# Maxwell Garnett permittivity from one coated metal sphere

An oxide film that holds metal nanocrystals responds to a long-wavelength field like a uniform medium with an effective permittivity. For spheres that fill a volume fraction $f$ of the film and respond as dipoles to the Lorentz local field, the Maxwell Garnett formula gives this permittivity. One metal sphere with one oxide shell is enough to derive the formula, its resonance and the red shift of that resonance.

## 1. Conventions and model values

All permittivities are relative, and $\varepsilon_0$ is written separately. Fields vary as $e^{-i\omega t}$, so an absorbing medium has a positive imaginary part of its permittivity. The cell is much smaller than the wavelength in each of its materials, and the field is therefore taken as curl-free: $\mathbf E=-\nabla\phi$.

The symbols are:

- $\varepsilon$: permittivity of the metal sphere
- $\varepsilon_m$: permittivity of the oxide host, real and positive
- $\varepsilon_{\rm eff}$: permittivity of the composite
- $f$: volume fraction of metal, with $0<f<1$

The worked case has $f=$ 0.2. It is a model cermet with an assumed host permittivity $\varepsilon_m=$ 2.1. The metal follows the Drude form

$$\varepsilon(\omega)=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+i\gamma\omega},$$

with assumed parameters $\varepsilon_\infty=$ 4, $\hbar\omega_p=$ 9 eV and $\hbar\gamma=$ 0.1 eV. The numerical results below belong to this model.

## 2. The smallest cell

A metal core of radius $a$ sits at the centre of an oxide shell of outer radius $b$. The radii are chosen so that the cell has the metal fraction of the film:

$$f=\frac{a^3}{b^3}.$$

For an assumed core radius of 3 nm, the outer radius is 5.13 nm and the shell is 2.13 nm thick.

Outside the cell lies a uniform medium of permittivity $\varepsilon_e$, which is still unknown. Far away the field is $E_0$ along $z$. The potential has the angular form $\cos\theta$ in all three regions:

$$\phi_{\rm core}=-A\,r\cos\theta,$$

$$\phi_{\rm shell}=\left(-B\,r+\frac{C}{r^2}\right)\cos\theta,$$

$$\phi_{\rm out}=\left(-E_0\,r+\frac{D}{r^2}\right)\cos\theta.$$

Each expression solves Laplace's equation. The potential and the normal displacement must be continuous at both surfaces. With $c=C/a^3$ and $d=D/b^3$, and with $C/b^3=fc$, the four conditions are

$$A=B-c,\qquad \varepsilon A=\varepsilon_m(B+2c),$$

$$B-fc=E_0-d,\qquad \varepsilon_m(B+2fc)=\varepsilon_e(E_0+2d).$$

These are four linear equations for four amplitudes. No higher multipole is needed, because the $\cos\theta$ terms satisfy every boundary condition.

## 3. Closed-form solution

The two conditions at the core surface give

$$c=\beta B,\qquad \beta=\frac{\varepsilon-\varepsilon_m}{\varepsilon+2\varepsilon_m}.$$

The conditions at the outer surface become

$$B(1-f\beta)=E_0-d,\qquad \varepsilon_mB(1+2f\beta)=\varepsilon_e(E_0+2d).$$

Now choose $\varepsilon_e$ so that the cell leaves the outside field undisturbed, which means $d=0$. Division of the second condition by the first gives

$$\varepsilon_e=\varepsilon_m\,\frac{1+2f\beta}{1-f\beta}.$$

Call this special value $\varepsilon_{\rm eff}$. If the surroundings have another permittivity $\varepsilon_e$, the same two conditions give

$$\frac{d}{E_0}=\frac{\varepsilon_{\rm eff}-\varepsilon_e}{\varepsilon_{\rm eff}+2\varepsilon_e}.$$

This is the dipole term of a uniform ball of permittivity $\varepsilon_{\rm eff}$. Seen from outside in a uniform applied field, the coated sphere and the uniform ball are therefore equivalent.

To put the result in its usual form, subtract $\varepsilon_m$ from $\varepsilon_{\rm eff}$ and add $2\varepsilon_m$ to it:

$$\varepsilon_{\rm eff}-\varepsilon_m=\frac{3\varepsilon_mf\beta}{1-f\beta},\qquad \varepsilon_{\rm eff}+2\varepsilon_m=\frac{3\varepsilon_m}{1-f\beta}.$$

Their ratio is the Maxwell Garnett formula:

$$\boxed{\frac{\varepsilon_{\rm eff}-\varepsilon_m}{\varepsilon_{\rm eff}+2\varepsilon_m}=f\,\frac{\varepsilon-\varepsilon_m}{\varepsilon+2\varepsilon_m}}$$

## 4. From one cell to a film

An effective permittivity relates the mean displacement to the mean field. Both means follow from the amplitudes of the cell.

The field in the core is uniform and equals $A$. In the shell, the $z$ component is

$$E_z=B+\frac{C(3\cos^2\theta-1)}{r^3}.$$

The second term vanishes when it is averaged over all directions. With $d=0$, the mean field in the cell is

$$\bar E=fA+(1-f)B=B(1-f\beta)=E_0.$$

The core condition gives $\varepsilon A=\varepsilon_m(1+2\beta)B$. The mean displacement is therefore

$$\frac{\bar D_z}{\varepsilon_0}=f\varepsilon A+(1-f)\varepsilon_mB=\varepsilon_mB(1+2f\beta)=\varepsilon_{\rm eff}E_0.$$

Now start with a uniform body of permittivity $\varepsilon_{\rm eff}$ in the field $E_0$. Replace one ball of the body by a coated sphere. The field outside the ball stays $E_0$, so a second, non-overlapping ball can be replaced in the same way. The cells may have different sizes, provided that they share the ratio $a/b$.

Each replaced ball keeps its mean field and its mean displacement. The ratio of the two means over the body thus remains $\varepsilon_{\rm eff}$, however many balls have been replaced. Within the replaced volume, the metal fraction is $f$.

## 5. Comparison with the general local-field argument

The general statement can also be reached without a shell. Consider identical metal spheres of volume $v$ and number density $N$ in the host, so that $f=Nv$. Two premises are used:

1. Each sphere responds as a dipole to a uniform local field $E_{\rm loc}$.
2. The spheres have a cubic or statistically isotropic arrangement for which the near dipoles add no net field at a sphere. The Lorentz local field then applies.

The dipole moment of a sphere, measured relative to the host, is

$$p=3\varepsilon_0\varepsilon_mv\beta E_{\rm loc}.$$

With $P=Np$, the local field is

$$E_{\rm loc}=\bar E+\frac{P}{3\varepsilon_0\varepsilon_m}=\bar E+f\beta E_{\rm loc},$$

and hence

$$E_{\rm loc}=\frac{\bar E}{1-f\beta}.$$

The excess polarisation also obeys $P=\varepsilon_0(\varepsilon_{\rm eff}-\varepsilon_m)\bar E$. Insertion of $P=3\varepsilon_0\varepsilon_mf\beta E_{\rm loc}$ gives

$$\varepsilon_{\rm eff}=\varepsilon_m+\frac{3\varepsilon_mf\beta}{1-f\beta}=\varepsilon_m\frac{1+2f\beta}{1-f\beta}.$$

This agrees with the cell. The comparison also identifies the amplitude $B$: it equals $E_0/(1-f\beta)$ and is the local field of the general argument. In the cell, the boundary condition at $r=b$ does the work of the Lorentz field.

## 6. The resonance as a mode of the cell

Writing out $\beta$ gives

$$\varepsilon_{\rm eff}=\varepsilon_m\frac{(1+2f)\varepsilon+2(1-f)\varepsilon_m}{(1-f)\varepsilon+(2+f)\varepsilon_m}.$$

The denominator vanishes at

$$\boxed{\varepsilon_T=-\varepsilon_m\frac{2+f}{1-f}}$$

This pole has a simple meaning in the cell. Set the mean field to zero by holding the outer surface at zero potential. The condition is $B-fc=0$, and together with $c=\beta B$ it gives $f\beta=1$. At $\varepsilon=\varepsilon_T$ the core can therefore carry a field although the mean field is zero.

The numerator vanishes at

$$\varepsilon_L=-2\varepsilon_m\frac{1-f}{1+2f}.$$

Here the normal displacement at the outer surface is zero, which is the condition $B+2fc=0$. The cell then carries a field with no mean displacement.

As $f\to0$, both values approach the Froehlich value of an isolated sphere:

$$\varepsilon_F=-2\varepsilon_m.$$

The difference

$$\varepsilon_T-\varepsilon_F=-\frac{3f\varepsilon_m}{1-f}$$

is negative. The composite pole thus requires a more negative metal permittivity than the isolated sphere does.

## 7. Red shift for the Drude metal

First set $\gamma=0$. The Drude permittivity then rises with frequency, and a more negative value belongs to a lower frequency. Solving $\varepsilon(\omega_j)=\varepsilon_j$ gives

$$\omega_j=\frac{\omega_p}{\sqrt{\varepsilon_\infty-\varepsilon_j}},\qquad j=T,F,L.$$

Since $\varepsilon_T<\varepsilon_F<\varepsilon_L$, the frequencies obey $\omega_T<\omega_F<\omega_L$. For the model cermet they are:

| Condition | Metal permittivity | Photon energy (eV) | Vacuum wavelength (nm) |
|---|---:|---:|---:|
| Composite pole, $T$ | −5.78 | 2.88 | 431 |
| Isolated sphere, $F$ | −4.20 | 3.14 | 394 |
| Composite zero, $L$ | −2.40 | 3.56 | 349 |

The red shift from the isolated sphere to the composite pole is 0.264 eV.

Metal fraction $f$ is varied in the figure, which shows the undamped pole and zero energies at fixed $\varepsilon_m=$ 2.1, $\varepsilon_\infty=$ 4 and $\hbar\omega_p=$ 9 eV. As $f$ grows, the pole moves down from the isolated-sphere energy and the zero moves up, so the gap between them widens.

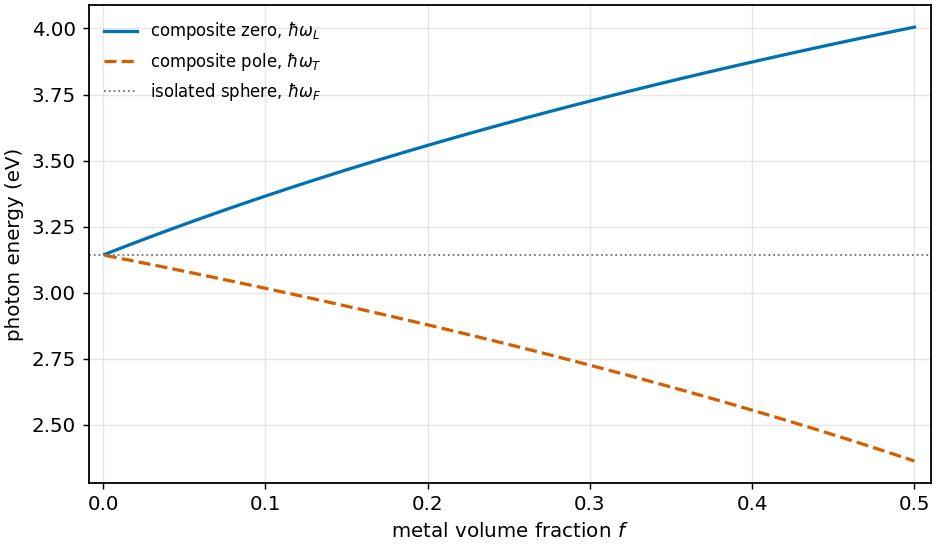

Now restore the damping. The frequencies $\omega_j$ keep their definitions, and $\omega^2$ is replaced by $\omega^2+i\gamma\omega$ in the Drude term. The Maxwell Garnett formula becomes a single oscillator:

$$\varepsilon_{\rm eff}(\omega)=\varepsilon_h\frac{\omega_L^2-\omega^2-i\gamma\omega}{\omega_T^2-\omega^2-i\gamma\omega}.$$

The prefactor $\varepsilon_h$ is the Maxwell Garnett value for $\varepsilon=\varepsilon_\infty$, here 2.41. At zero frequency the metal permittivity diverges in magnitude, and

$$\varepsilon_{\rm eff}(0)=\varepsilon_h\frac{\omega_L^2}{\omega_T^2}=\varepsilon_m\frac{1+2f}{1-f}.$$

For the model this static value is 3.67.

## 8. Where the absorption peaks

For a mean field of amplitude $|\bar E|$, the absorbed power per volume is

$$w=\tfrac12\varepsilon_0\,\omega\,{\rm Im}\,\varepsilon_{\rm eff}\,|\bar E|^2.$$

The oscillator form gives

$$\omega\,{\rm Im}\,\varepsilon_{\rm eff}=\varepsilon_h(\omega_L^2-\omega_T^2)\frac{\gamma}{(\omega-\omega_T^2/\omega)^2+\gamma^2}.$$

At fixed $|\bar E|$, this has its maximum at $\omega=\omega_T$ for every positive $\gamma$. It falls to half where $\omega-\omega_T^2/\omega=\pm\gamma$. The two positive solutions are

$$\omega_\pm=\sqrt{\omega_T^2+\gamma^2/4}\pm\frac{\gamma}{2},$$

so the full width at half maximum is $\gamma$.

For an isolated sphere in a fixed applied field, the absorbed power is proportional to $\omega\,{\rm Im}\,\beta$. The Drude form gives

$${\rm Im}\,\beta=\frac{3\varepsilon_m}{\varepsilon_\infty+2\varepsilon_m}\,{\rm Im}\,\frac{\omega_F^2}{\omega_F^2-\omega^2-i\gamma\omega}.$$

Its power peak lies at $\omega_F$ by the same argument. The red shift in the table is therefore also the shift between the two absorption peaks under these field conditions.

The cell shows where the power goes. With $d=0$, the core field is

$$\frac{A}{E_0}=\frac{3\varepsilon_m}{(1-f)\varepsilon+(2+f)\varepsilon_m}.$$

The host is lossless, so all the heat is produced in the core:

$${\rm Im}\,\varepsilon_{\rm eff}=f\,{\rm Im}\,\varepsilon\left|\frac{A}{E_0}\right|^2.$$

At $\omega_T$, the model core field is 23.2 times the mean field.

## 9. Numerical comparison

The next table compares two calculations. The first solves the boundary equations of the cell as a matrix problem with $d=0$. The second uses the oscillator form of the Maxwell Garnett formula. Each entry lists the real part and then the imaginary part.

| Photon energy (eV) | Cell equations | Maxwell Garnett oscillator |
|---|---:|---:|
| 2 | 4.85; 0.114 | 4.85; 0.114 |
| 2.88 | 2.41; 36.5 | 2.41; 36.5 |
| 3.14 | −3.95; 1.26 | −3.95; 1.26 |

The two columns agree. The imaginary part at $\omega_T$ is 29.1 times its value at $\omega_F$, so the strong absorption of the model film has moved away from the isolated-sphere frequency.

## 10. Exercise: metal fraction from a peak

**Problem.** A second film has the same model metal and host but an unknown metal fraction. At fixed mean field, its absorbed power peaks at 3 eV. Find $f$.

**Solution.** The peak lies at $\omega_T$, so the undamped Drude expression gives the metal permittivity at the pole:

$$\varepsilon_T=\varepsilon_\infty-\frac{\omega_p^2}{\omega_T^2}.$$

Its value is −5.00. The pole condition $f\beta=1$ then yields

$$f=\frac{\varepsilon_T+2\varepsilon_m}{\varepsilon_T-\varepsilon_m}.$$

The metal fraction is 0.113. It is smaller than in the first film, in line with the smaller red shift from $\omega_F$.